# Confidence bound on filter retention from a zero-count challenge test

**Result.** A filter is challenged with particles, and a counter examines the filtrate. Let $N$ be the expected number of challenge particles that would be counted without the filter, with the same sampled volume and counter. If none is counted behind the filter, the penetration $P$ has the upper confidence bound

$$P\le P_U=\frac{\ln(1/\delta)}{N}\qquad\text{at confidence } 1-\delta .$$

At 95 percent confidence the numerator is 2.996. The retention $1-P$ is then at least $1-P_U$, and the log reduction $-\log_{10}P$ is at least $\log_{10}[N/\ln(1/\delta)]$.

**Conventions.** $P$ is the probability that a challenge particle passes the filter, so $0\le P\le1$. A bound that comes out above 1 is replaced by 1. Confidence $1-\delta$, with $0<\delta<1$, means that for every fixed $P$ the complete reporting rule gives a false bound with probability at most $\delta$. It is a property of the rule under repetition and assigns no probability to $P$.

**Premises.** The number of challenge particles fed to the filter is Poisson distributed. Their fates are independent. A particle that has passed the filter is sampled and detected with probability $s$, where $0<s\le1$, and a particle has the same $s$ when the filter is absent. Problem 3 replaces the Poisson feed by a fixed number, Problem 4 adds background counts, and Problem 5 replaces a known $N$ by a measured one.

## Problem 1. The count behind the filter

The mean number of particles fed is $\lambda$. Show that the number $K$ counted behind the filter is Poisson distributed with mean $NP$, where $N=\lambda s$, and that

$$\Pr(K=0)=e^{-NP}.$$

**Solution.** A particle is counted if it passes and is then sampled and detected. This has probability $q=sP$. Given $m$ particles in the feed, $K$ is binomial. Summing over $m$ gives

$$\Pr(K=k)=\sum_{m=k}^{\infty}e^{-\lambda}\frac{\lambda^m}{m!}\binom{m}{k}q^k(1-q)^{m-k}.$$

Insert $\binom{m}{k}=m!/[k!(m-k)!]$ and set $j=m-k$:

$$\Pr(K=k)=e^{-\lambda}\frac{(\lambda q)^k}{k!}\sum_{j=0}^{\infty}\frac{[\lambda(1-q)]^j}{j!}=e^{-\lambda q}\frac{(\lambda q)^k}{k!}.$$

This is a Poisson distribution with mean $\lambda q=\lambda sP$. Without the filter $P$ is replaced by 1, and the mean is $\lambda s=N$. Hence $\lambda q=NP$, and $k=0$ gives the stated probability.

## Problem 2. The bound and its sharpness

Let $N$ be known. The rule reports $P_U=\ln(1/\delta)/N$ if $K=0$, and the trivial bound 1 if $K>0$. Show that the rule has confidence $1-\delta$. Show also that, for $N>\ln(1/\delta)$, no smaller value can be reported at $K=0$ with the same confidence.

**Solution.** The trivial bound is never false. The report is therefore false only if $K=0$ and $P>P_U$.

- If $P\le P_U$, the probability of a false report is zero.
- If $P>P_U$, it is $e^{-NP}<e^{-NP_U}=\delta$.

Both cases satisfy the definition of confidence $1-\delta$.

For the sharpness, suppose that a rule reports $u/N$ at $K=0$, with $0\le u<\ln(1/\delta)$. Choose a penetration with

$$\frac{u}{N}<P<\frac{\ln(1/\delta)}{N}.$$

Such a $P$ lies below 1 because $N>\ln(1/\delta)$. The report is false whenever $K=0$, which has probability $e^{-NP}>\delta$. The confidence requirement is violated, so the numerator $\ln(1/\delta)$ cannot be lowered.

## Problem 3. A fixed number of challenge particles

Exactly $M$ particles are fed, so that $N=Ms$. Show that the zero-count condition now gives

$$P_B=\frac{1-\delta^{1/M}}{s}<\frac{\ln(1/\delta)}{N},$$

and that the Poisson bound of Problem 2 keeps its confidence.

**Solution.** Each of the $M$ particles escapes being counted with probability $1-sP$. Independence gives

$$\Pr(K=0)=(1-sP)^M .$$

This decreases with $P$. Setting it equal to $\delta$ gives $1-sP_B=\delta^{1/M}$, which is the stated $P_B$.

Now put $x=\ln(1/\delta)/M>0$, so that $\delta^{1/M}=e^{-x}$. The inequality $1-e^{-x}<x$ gives

$$P_B<\frac{x}{s}=\frac{\ln(1/\delta)}{Ms}=\frac{\ln(1/\delta)}{N}.$$

The same inequality, in the form $1-y\le e^{-y}$ with $y=sP$, gives $(1-sP)^M\le e^{-NP}$. The probability of a false report in Problem 2 is thus no larger than for a Poisson feed, and the confidence is kept.

For $M$ = 50 and 95 percent confidence, $NP_B$ is 2.908, against 2.996 from the Poisson bound.

## Problem 4. Background counts and the size of the test

The counter also registers background events behind the filter, such as electronic noise or particles shed by the tubing. The test is passed if the total count is zero and $P_U\le P^*$, where $P^*$ is the largest penetration allowed.

1. Show that background does not impair the confidence of the bound.
2. Find the smallest $N$ that can demonstrate $P^*$.
3. For this $N$ and an independent Poisson background of mean $b$, find which true penetrations $P_0$ pass with probability at least $a$.

**Solution.** *Part 1.* Let $B\ge0$ be the number of background counts. If $K+B=0$, then $K=0$. Hence

$$\Pr(K+B=0)\le\Pr(K=0),$$

and the probability of a false report cannot exceed that of Problem 2. This holds for any distribution of $B$.

*Part 2.* The condition $\ln(1/\delta)/N\le P^*$ gives

$$N_{\min}=\frac{\ln(1/\delta)}{P^*}.$$

*Part 3.* Independence gives the pass probability

$$e^{-b}e^{-N_{\min}P_0}=e^{-b}\,\delta^{P_0/P^*}.$$

Requiring this to be at least $a$ and taking logarithms yields

$$\frac{P_0}{P^*}\le\frac{\ln(1/a)-b}{\ln(1/\delta)},\qquad b\le\ln(1/a).$$

If $b>\ln(1/a)$, no filter reaches the pass probability $a$, since even $P_0=0$ gives $e^{-b}<a$.

For $P^*$ = 10⁻⁵ and 95 percent confidence, $N_{\min}$ is 3.00 × 10⁵. With an assumed background mean $b$ = 0.05 and a required pass probability $a$ = 0.9, the true penetration of the model filter may be at most 1.85 × 10⁻⁷. Background leaves the bound valid but makes a good filter fail more often.

## Problem 5. A challenge known from a reference count

$N$ is unknown. A separate reference sample of the challenge suspension, taken without the filter, gives a count $U$. It is Poisson distributed with mean $rN$, where $r>0$ is a known ratio fixed before the test, and it is independent of $K$. Show that for $K=0$ and $U\ge1$

$$P\le P_R=r\left(\delta^{-1/U}-1\right)$$

at confidence $1-\delta$. In all other cases the rule reports 1. Show also that $P_R$ exceeds the value obtained by inserting the estimate $\hat N=U/r$ into Problem 2, and that the ratio of the two tends to 1 for large $U$.

**Solution.** Let $T=U+K$. As a sum of independent Poisson variables, $T$ has mean $N(r+P)$. For $t\ge1$,

$$\Pr(K=0\mid T=t)=\frac{e^{-rN}(rN)^t/t!\;\cdot\;e^{-NP}}{e^{-N(r+P)}[N(r+P)]^t/t!}=\left(\frac{r}{r+P}\right)^{t}.$$

The unknown $N$ has cancelled. Given $T=t$, a false report requires $K=0$, hence $U=t$, together with $P>r(\delta^{-1/t}-1)$. The last condition means $1+P/r>\delta^{-1/t}$, and then

$$\left(\frac{r}{r+P}\right)^t=\left(1+\frac{P}{r}\right)^{-t}<\delta .$$

For each $t\ge1$ the conditional probability of a false report is therefore at most $\delta$. For $t=0$ it is zero, because the rule reports 1. Averaging over $T$ preserves the limit $\delta$.

For the comparison put $x=\ln(1/\delta)/U$. Then $P_R=r(e^x-1)$, while inserting $\hat N$ gives $\ln(1/\delta)/\hat N=rx$. Since $e^x-1>x$ for $x>0$, $P_R$ is the larger. The ratio $(e^x-1)/x$ tends to 1 as $x\to0$, that is, as $U\to\infty$ at fixed $\delta$.

The plot below shows $\hat NP_R$ against the reference count $U$, and $NP_B$ from Problem 3 against the number $M$ of particles fed, both at 95 percent confidence. The two curves approach the Poisson value $\ln(1/\delta)$ from opposite sides, the measured challenge from above and the fixed number from below. At $U=10$ the numerator is still 3.49, against 3.00 for a known $N$.

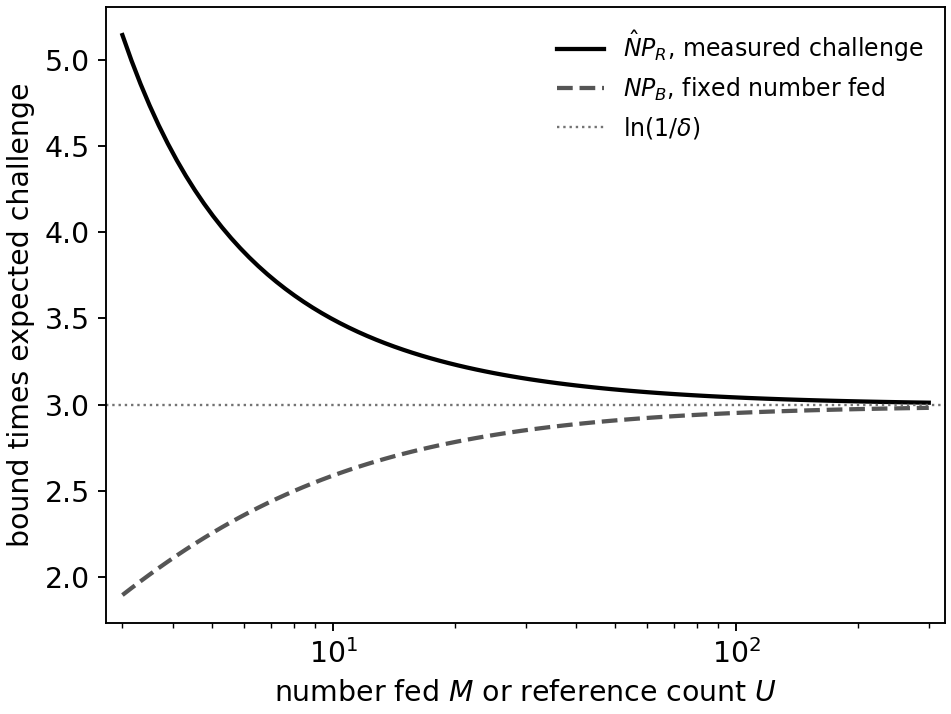

## Problem 6. Silica colloids challenging an acid filter

A model acid filter is challenged with a suspension of silica colloids in acid. The test data are made up for this exercise:

| Quantity | Value |
|---|---|
| Filtrate volume through the counter, $V_s$ | 200 cm³ |
| Reference volume through the counter, $V_r$ | 20 cm³ |
| Dilution factor of the reference sample, $D$ | 100 |
| Reference count, $U$ | 400 |
| Count in the filtrate | 0 |
| Allowed penetration, $P^*$ | 10⁻⁵ |

The volumes and the dilution were fixed before the test. The colloids neither dissolve nor aggregate, the feed concentration $c$ is constant, and the filtrate sample represents the steady passage through the filter. The detection probability $\eta$ is the same in both samples, and the reference count contains colloids alone. Does the test demonstrate $P^*$ at 95 percent confidence, and does it at 99 percent?

**Solution.** Without the filter, the volume $V_s$ would give the expected count $N=cV_s\eta$. The diluted reference sample has the expected count $(c/D)V_r\eta$. Their ratio is

$$r=\frac{(c/D)V_r\eta}{cV_s\eta}=\frac{V_r}{DV_s},$$

which is 0.00100. Neither $c$ nor $\eta$ has to be known separately. The estimated challenge is $\hat N=U/r$, or 4.00 × 10⁵ counts.

Problem 5 gives, at 95 percent confidence,

$$P_R=\frac{V_r}{DV_s}\left(\delta^{-1/U}-1\right),$$

which is 7.52 × 10⁻⁶. This lies below $P^*$, so the penetration requirement is demonstrated. The corresponding log reduction is at least 5.12. Direct use of $\ln(1/\delta)/\hat N$ would give 7.489 × 10⁻⁶ instead of 7.517 × 10⁻⁶; the uncertainty of the reference count raises the bound by 0.38 percent.

At 99 percent confidence the same data give 1.16 × 10⁻⁵. This lies above $P^*$, so the requirement is not demonstrated at that level.

Since $P_R$ is inversely proportional to $V_s$ at fixed $U$, setting $P_R=P^*$ gives the filtrate volume

$$V_s^*=\frac{V_r}{DP^*}\left(\delta^{-1/U}-1\right).$$

For the higher confidence this is 232 cm³. A test with at least this volume fixed in advance, the same reference count and again no count in the filtrate would demonstrate $P^*$ at 99 percent confidence.